# Half-state sum rule: dropping equal site energies

In a dimerised chain with equal site energies, a midgap end state takes half a state per spin from each band. A site-energy difference between the two sublattices changes this split in first order and moves the neutrality level off midgap.

## Model

Take non-interacting electrons on a semi-infinite chain of equally spaced sites $A_1,B_1,A_2,B_2,\dots$ with one orbital each. The hopping is $v$ within a cell and $w$ between cells, with $0<v<w$, $r=v/w$ and $\delta=w-v$. The site energies are $+\Delta$ on $A$ and $-\Delta$ on $B$; the sum rule assumes $\Delta=0$. States and charges are counted per spin, and each site has a background charge $+e/2$, with $e>0$. The valence band is taken as full and the conduction band as empty.

Write $v+we^{ik}=\varepsilon_k e^{i\varphi_k}$ for $0<k<\pi$, so that $\varepsilon_k\ge\delta$. The hopping maps the standing waves

$$a_k(n)=\sqrt{2/\pi}\,\sin(kn-\varphi_k),\qquad b_k(n)=\sqrt{2/\pi}\,\sin kn,$$

on $A$ and $B$ respectively, into each other with amplitude $\varepsilon_k$. Within each pair the Hamiltonian is

$$H_k=\begin{pmatrix}\Delta&\varepsilon_k\\ \varepsilon_k&-\Delta\end{pmatrix},$$

with energies $\pm E_k$, where $E_k=\sqrt{\varepsilon_k^2+\Delta^2}$. Midgap is at zero.

The remaining state is the end state, $\psi_n=\sqrt{1-r^2}\,(-r)^{n-1}$ on $A_n$ and zero on $B_n$. Since $v\psi_n+w\psi_{n+1}=0$, its energy is $\Delta$. Its amplitude decays over $\xi=1/\ln(1/r)$ cells.

## Where the assumption enters

On each site, completeness ties together the weights of the valence band, the conduction band and the end state:

$$\rho_v+\rho_c+\psi^2=1.$$

The two bands together therefore lose one state, whatever $\Delta$ is.

The assumption decides how that loss is shared. At $\Delta=0$, reversing the sign of the wavefunction on $B$ reverses its energy. This chiral symmetry maps each valence state onto a conduction state with the same site weights, so $\rho_v=\rho_c=(1-\psi^2)/2$ and each band loses half a state. The end carries $+e/2$ with the state empty and $-e/2$ with it filled. It is neutral at half occupation, which the Fermi function gives for a Fermi level at midgap.

## The correction

For $\Delta\ne0$, the valence eigenvector of $H_k$ has weight $(1-\Delta/E_k)/2$ on $A$ and $(1+\Delta/E_k)/2$ on $B$. With the end state empty, the site charges $q=\tfrac12-\rho_v$, in units of $e$, become

$$q(A_n)=\frac{\psi_n^2}{2}+\frac{\Delta}{2}\int_0^\pi\frac{a_k(n)^2}{E_k}\,dk,\qquad q(B_n)=-\frac{\Delta}{2}\int_0^\pi\frac{b_k(n)^2}{E_k}\,dk.$$

The sum over the first $N$ cells telescopes:

$$\sum_{n=1}^{N}\left[a_k(n)^2-b_k(n)^2\right]=\frac{w}{\pi\varepsilon_k}\left[\cos\big((2N+1)k-\varphi_k\big)-\cos(k-\varphi_k)\right].$$

As $N\to\infty$, the first cosine drops out of the integral by the Riemann–Lebesgue lemma, since its prefactor is bounded. For the second, use $2w\cos(k-\varphi_k)/\varepsilon_k=1+(w^2-v^2)/\varepsilon_k^2$. The charge up to a distant $B$ site is then

$$S_B=\frac12-\frac{\Delta}{4\pi}\int_0^\pi\left(1+\frac{w^2-v^2}{\varepsilon_k^2}\right)\frac{dk}{E_k}.$$

Deep in the chain, $a_k^2$ and $b_k^2$ average to $1/\pi$, so $A$ and $B$ carry $+q_b$ and $-q_b$, with $q_b=(\Delta/2\pi)\int_0^\pi dk/E_k$. The running sum thus alternates between $S_B$ and $S_B+q_b$. Define the end charge $Q$ as the charge up to a distant cut, averaged over cut positions within one cell. For equally spaced sites this is $e(S_B+q_b/2)$, giving

$$Q=e\left(\tfrac12-\eta\right),\qquad \eta=\frac{\Delta\,(w^2-v^2)}{4\pi}\int_0^\pi\frac{dk}{\varepsilon_k^2E_k}.$$

Counted against half a state per site with the same averaging, the valence band loses $\tfrac12-\eta$ states and the conduction band $\tfrac12+\eta$.

To first order in $\Delta$, replace $E_k$ by $\varepsilon_k$. With $m=4vw/(v+w)^2$ and the elliptic integral $\mathcal E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$, one has $\int_0^\pi dk/\varepsilon_k^3=2\mathcal E(m)/[(v+w)\delta^2]$. The first correction is

$$\boxed{\eta_1=\frac{\mathcal E(m)}{2\pi}\,\frac{\Delta}{\delta}}$$

Because $1-\Delta^2/(2\delta^2)\le\varepsilon_k/E_k\le1$, the ratio $\eta/\eta_1$ lies between the same bounds.

Neutrality now requires an end-state occupation of $\tfrac12-\eta$. Inverting the Fermi function at temperature $T$ gives the neutrality level

$$\mu_0=\Delta+k_BT\ln\frac{1-2\eta}{1+2\eta}=\Delta\left[1-\frac{2\mathcal E(m)\,k_BT}{\pi\delta}\right]+O(\Delta^3).$$

## Size at hopping ratio 0.9

Take $T$ = 300 K and the assumed model parameters $w$ = 2.5 eV and $\Delta$ = 50 meV. Then $\delta$ = 250 meV, $\mathcal E(m)$ = 1.005, and the end state penetrates $\xi$ = 9.49 cells.

| Quantity | Equal site energies | First order | Full integral |
|---|---|---|---|
| $\eta$ | 0 | 0.0320 | 0.0316 |
| End charge, state empty ($e$) | $+1/2$ | 0.4680 | 0.4684 |
| End charge, state filled ($e$) | $-1/2$ | -0.5320 | -0.5316 |
| $\mu_0$ (meV) | 0 | 46.69 | 46.73 |

The full $\eta$ falls short of $\eta_1$ by 1.3%, within the bound of 2.0%. Most of the shift of $\mu_0$ is the displacement of the end state itself; the unequal sharing takes back 3.3 meV.

A site energy of 2.0% of $w$ thus changes the half charge by 6.3%, because $\Delta$ is measured against the small half-gap $\delta$. As $r\to1$, $\mathcal E(m)\to1$ and $\xi\delta/w\to1$, so $\eta_1\simeq\xi\Delta/(2\pi w)$ for $|\Delta|\ll\delta$: the correction grows in proportion to the penetration depth. With the same $w$ and $\Delta$ but $r$ = 0.5, the state penetrates 1.44 cells and $\eta_1$ is 0.0071, smaller by a factor of 4.5.

The full $\eta$ follows the straight line $\eta_1$ at small $\Delta$ and bends below it as $\Delta$ becomes comparable to $\delta$. Both are plotted against $\Delta$ at $w$ = 2.5 eV for the two hopping ratios, with $\Delta=\delta$ marked for $r$ = 0.9. For $r$ = 0.5, where $\delta$ = 1.25 eV, the slope is smaller and the first order stays close to the full integral over the whole range shown.

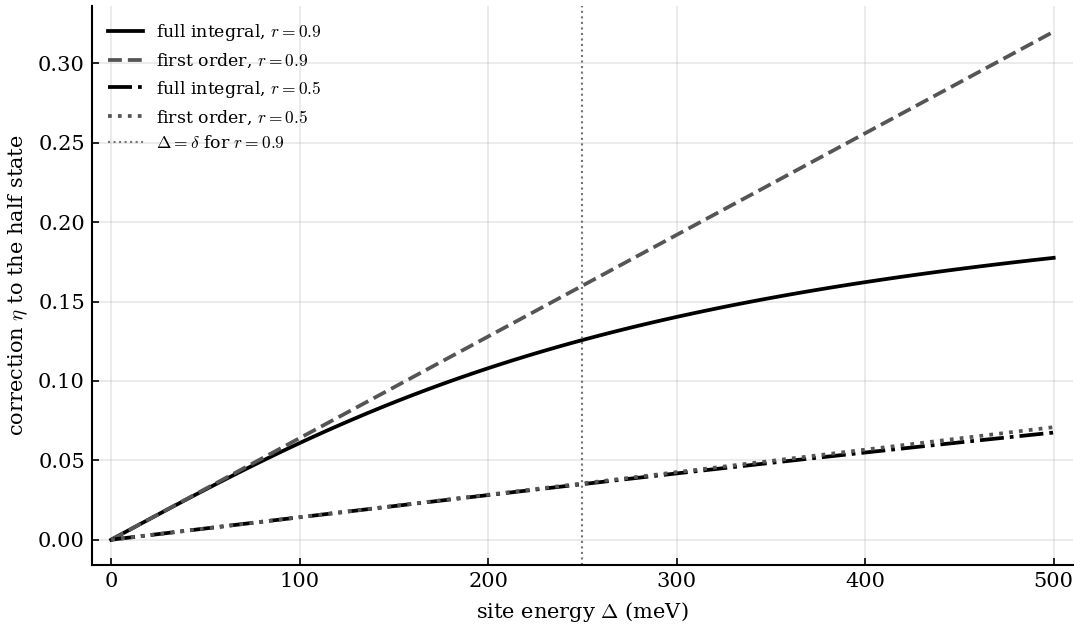

